Landau–Zener passage through the S–T₊ crossing: solution key

Problem

In the basis S(1,1), S(0,2), T₊, a model double dot has diagonal energies 0, −ε, −Ez. The matrix element t joins the two singlets, the matrix element d joins S(1,1) to T₊, and there is no other coupling. T₊ denotes the polarised triplet that the field lowers; t, d and Ez are positive. For d = 0 the lower singlet has energy −J(ε). The detuning ε rises at a constant rate r through J = Ez. Find the probability P of remaining singlet.

Wrong attempt (do not copy)

(1) The lower singlet is cos θ S(1,1) − sin θ S(0,2), with tan θ = Ez/t at the crossing.

(2) The level separation changes at the rate v = r sin²θ.

(3) The bare anticrossing gap is 2d, so the coupling, reduced by admixture, is V = 2d cos θ.

(4) The Landau–Zener formula P = exp[−2πV²/(ħv)] gives

P(wrong) = exp[−8πd²t²/(ħrEz²)].

Symptom

When little triplet is produced, the answer must agree with first-order perturbation theory. The Hamiltonian joins the lower singlet to T₊ through d cos θ. With time τ measured from the crossing, the Fresnel integral over all τ gives

1 − P ≈ (d cos θ/ħ)² |∫ exp[ivτ²/(2ħ)] dτ|² = 2πd² cos²θ/(ħv) = 2πd²t²/(ħrEz²).

Expanding P(wrong) gives four times this triplet yield.

Faulty line

Line (3). In the formula of line (4), V is the off-diagonal matrix element. The two levels are separated by √(v²τ² + 4|V|²), so the minimum gap is Δ = 2|V|. Written with the gap, the formula reads P = exp[−πΔ²/(2ħv)]. The attempt put the gap into the matrix-element form.

Mended derivation

The singlet block gives J(J − ε) = t², hence

J = ε/2 + √(ε²/4 + t²), tan θ = J/t.

Differentiating ε = J − t²/J gives dJ/dε = J²/(t² + J²) = sin²θ. At J = Ez, therefore,

V² = d² cos²θ = d²t²/(t² + Ez²),

v = rEz²/(t² + Ez²).

We take ħr ≪ t², so that the charge state follows adiabatically. We also take d and √(ħv) to be much smaller than Ez, so that two levels suffice, with V constant and the separation linear across the transition. The sweep starts and ends where |J − Ez| is much larger than V and √(ħv). The factor t² + Ez² cancels in V²/v, leaving

P = exp(−Γ), Γ = 2πd²t²/(ħrEz²).

Size of the error

For large tunnelling and low field, assume t = 40 μeV, Ez = 2 μeV and d = 0.01 μeV, and sweep at r = 1 μeV/ns. The premises hold: ħr/t² = 4.1 × 10⁻⁴, d/Ez = 0.0050 and √(ħv)/Ez = 0.020. Since cos²θ = 0.9975, the gap Δ = 0.0200 μeV is close to the bare 2d.

Correct: Γ = 0.382, P = 0.683, triplet yield 0.317.

Wrong: exponent 1.53, P(wrong) = 0.217, triplet yield 0.783.

The slip multiplies the exponent by 4, so P(wrong) = P⁴. Here it underestimates the singlet probability by a factor of 3.14. Used in reverse to extract d from a given P, the wrong formula returns half the true matrix element.

The triplet yield 1 − P is plotted against the sweep rate r for t = 40 μeV, Ez = 2 μeV and d = 0.01 μeV, with the rate of the example marked. In fast sweeps the correct curve joins the first-order result Γ, while the wrong one approaches four times that value. In slow sweeps first-order theory fails and both Landau–Zener yields tend to 1, which hides the slip.

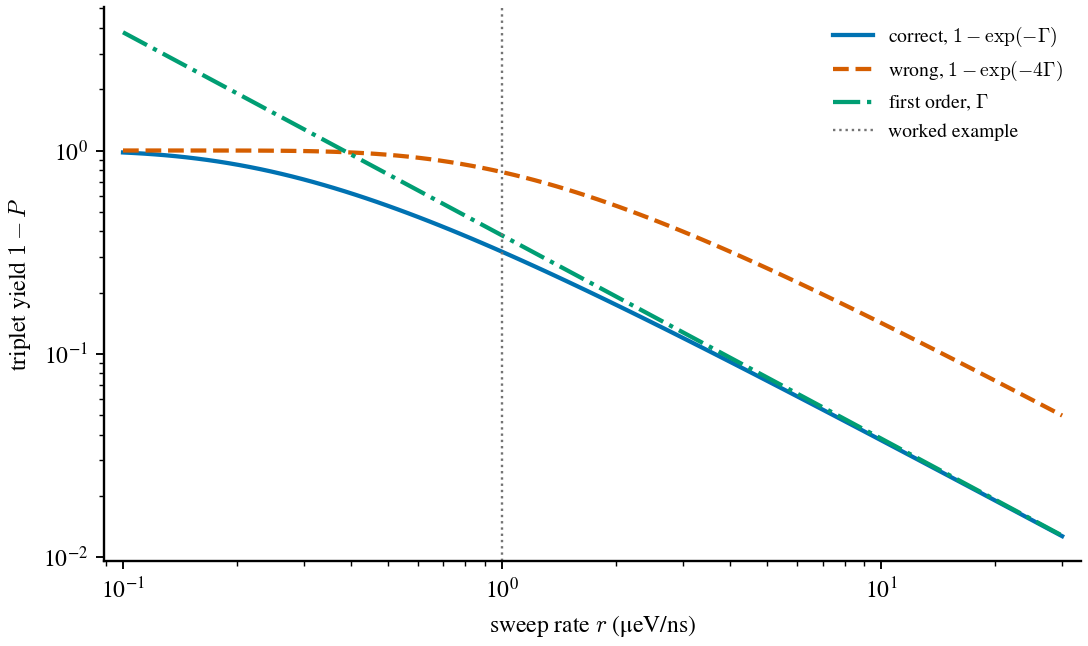

